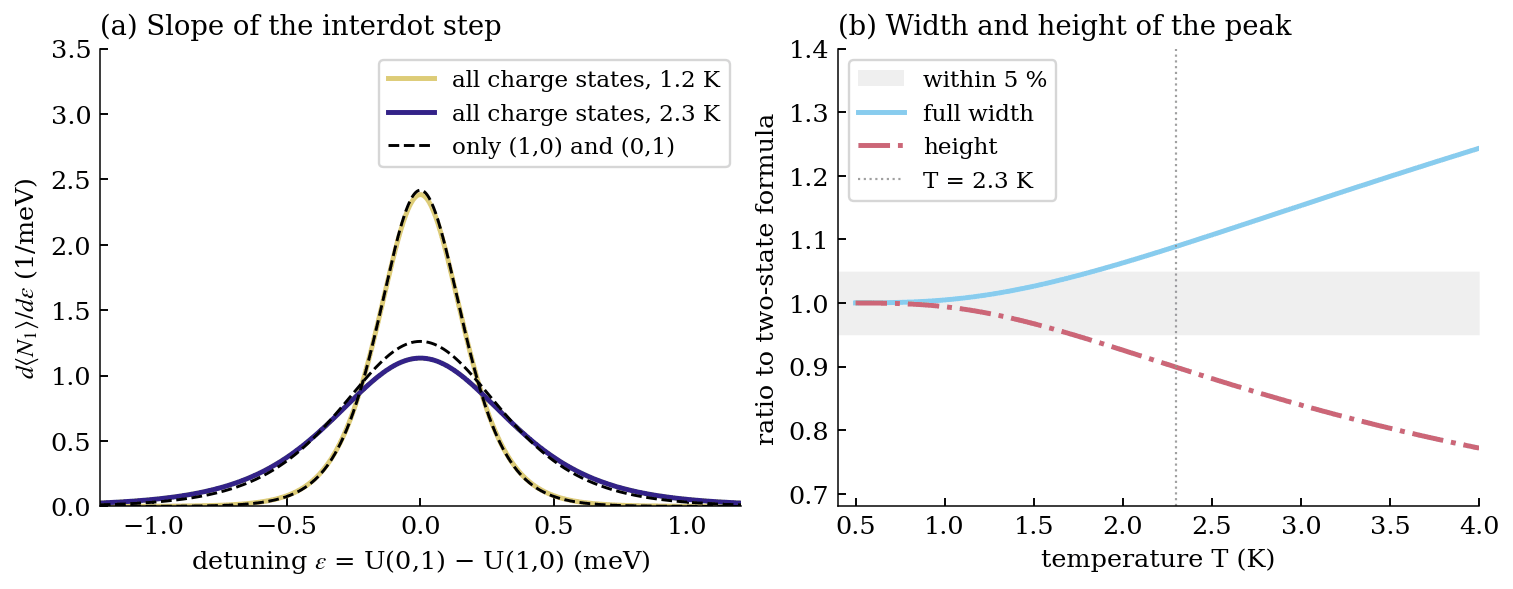

In a model double quantum dot, $(N_1,N_2)$ counts the electrons on each dot. The gates sweep through the middle of the boundary between (1,0) and (0,1), and $\langle N_1\rangle$ is the thermal mean charge on dot 1. The model is classical: it has charging energies but no tunnel coupling, spin or level spacing. If only these two states counted, the step would have the slope

$$\frac{d\langle N_1\rangle}{d\varepsilon}=\frac{1}{4k_BT}\,\mathrm{sech}^2\!\left(\frac{\varepsilon}{2k_BT}\right).$$

**Exercise**

1. Over what part of the plotted temperature range does this formula give both the height and the full width at half height within 5 %? Which of the two sets the limit?
2. At $\varepsilon=0$, the states (0,0) and (1,1) lie $\Delta=0.446$ meV above the degenerate pair. Estimate how they change the peak height, test your estimate at the dotted line, and express the limit from part 1 as a condition on $\Delta/k_BT$.
3. The peak is used as a thermometer at a true temperature of 2.3 K. Which temperatures does the two-state formula return from the width and from the height? Does their agreement validate the formula?

**Solution**

**1.** In panel (b), both curves start inside the grey band at 0.5 K. The salmon curve leaves it first, through the lower edge, at about 1.7 K. The formula therefore meets the requirement from 0.5 K to about 1.7 K, and the height sets the limit.

**2.** Close to $\varepsilon=0$, hold the two extra states at a fixed energy $\Delta$ above the mean of the pair, and let $r=e^{-\Delta/k_BT}$. Then

$$\langle N_1\rangle\approx\frac{e^{\varepsilon/2k_BT}+r}{2\cosh(\varepsilon/2k_BT)+2r},$$

and the slope at the centre is

$$\frac{1}{4k_BT}\,\frac{1}{1+r}.$$

The height ratio is thus about $1/(1+r)$. At 2.3 K, $k_BT=0.198$ meV, so $r=e^{-2.25}=0.105$ and the ratio is 0.905. The salmon curve meets the dotted line at about 0.90, so these two states explain nearly all of the loss.

At 1.7 K, $k_BT=0.146$ meV and $\Delta/k_BT\approx3$. The working rule is $\Delta\gtrsim3k_BT$, which fits the estimate: $e^{-3}\approx0.05$.

**3.** In the two-state formula the width is proportional to $T$ and the height to $1/T$. With the ratios read at the dotted line:

- from the width: $1.09\times2.3\approx2.5$ K
- from the height: $2.3/0.90\approx2.6$ K

The readings nearly agree, yet both are about 10 % too high. The area under the slope equals the total rise of $\langle N_1\rangle$, which stays close to one electron, so a lower peak must also be broader. Panel (a) shows the exchange at 2.3 K: what the dark blue curve loses at the centre, relative to its dashed partner, it regains in the wings. Agreement between width and height is therefore a weak test; comparing $\Delta$ with $k_BT$ is a better one.

Cost: the calculation behind this took under 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
